In the EDIP potential for silicon, the preferred bond angle $\theta_0$ follows from the coordination number $Z$ through $\tau=-\cos\theta_0=u_1+u_2(u_3e^{-u_4Z}-e^{-2u_4Z})$, with the four constants fixed by the marked points. Suppose you want something simpler: a parabola, a straight line or a single exponential. Panel (a) shows their shapes; panel (b) tells you where to use each.

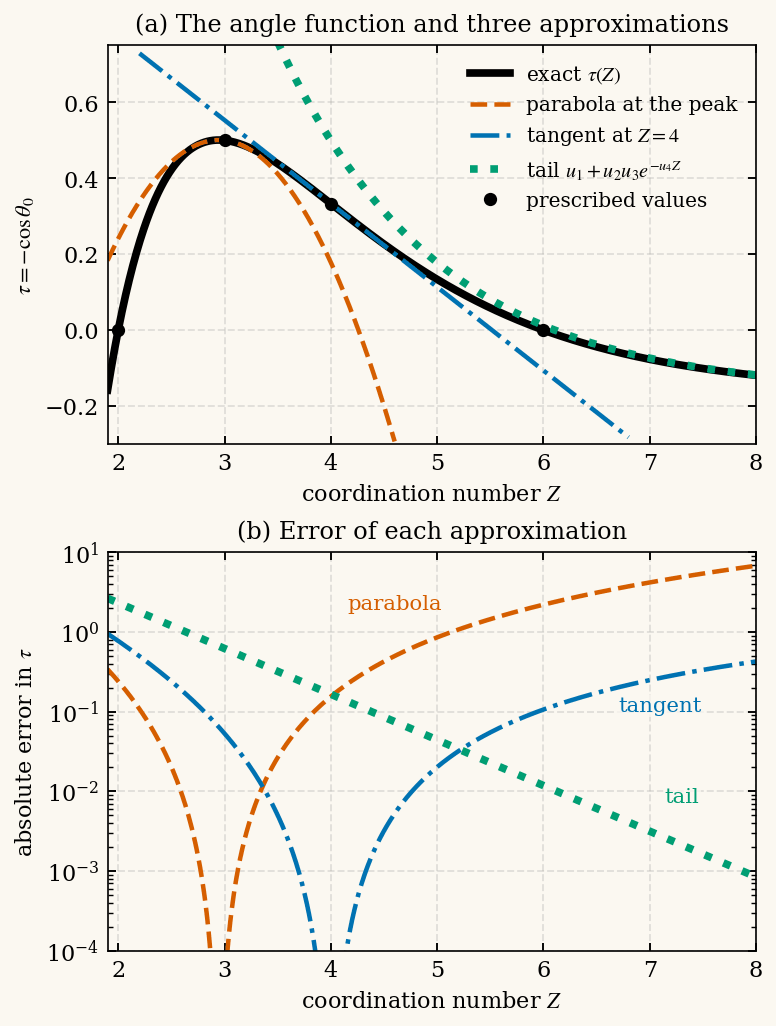

**1. Follow the lowest curve.** In (b), start at the left edge and stay on whichever error is smallest. You change curves twice, and those two crossings divide the axis among parabola, tangent and tail. The third crossing, close to $Z=4$, changes nothing, because the tangent lies far below it.

**2. Price the handover.** Between $Z=3$ and $Z=8$, the best available choice is at its worst at the second handover. Read the error there. The preferred angle is close to $90^\circ$, so an error in the cosine is nearly an angle error in radians: about $2^\circ$.

**3. Use straightness.** On a logarithmic axis, a straight line means an exponential. The tail omits exactly one term, $-u_2e^{-2u_4Z}$, so its error must fall at the rate $2u_4$. Measure the horizontal distance over which the dotted line drops from $10^0$ to $10^{-3}$, and divide $\ln 1000=6.91$ by it. You should get about 1.3, hence $u_4\approx0.65$; the exact value is 0.660.

**4. Compare the dips.** Each dip marks a point where an approximation meets the curve. Compare the gaps they leave along the bottom edge, where the error is below $10^{-4}$. The straight line has the wider one, although the parabola also matches the curvature at its contact point.

To see why, go back to (a), since an absolute error has lost its sign. Compare blue with black at $Z=3$, then at $Z=5$: the line has changed sides. An ordinary tangent stays on one side near its contact point, because its leading error is quadratic. Here that term is almost absent.

The formula confirms it. With $y=e^{-u_4Z}$, the peak lies at $y=u_3/2$ and the inflection at $y=u_3/4$. Halving $y$ takes a step of $\ln2/u_4=1.050$ in $Z$, so the inflection sits at $2.946+1.050=3.996$. The tangent at $Z=4$ therefore has an almost purely cubic leading error, like the parabola, but with a smaller coefficient. No fitting condition demanded this; they fixed values, not curvatures.

**5. Choose by task.** For small changes in coordination around the diamond structure, take the line. Around threefold sites, take the parabola. For crowded atoms, take the tail, remembering that its small error is measured against the EDIP function, which itself extrapolates beyond $Z=6$.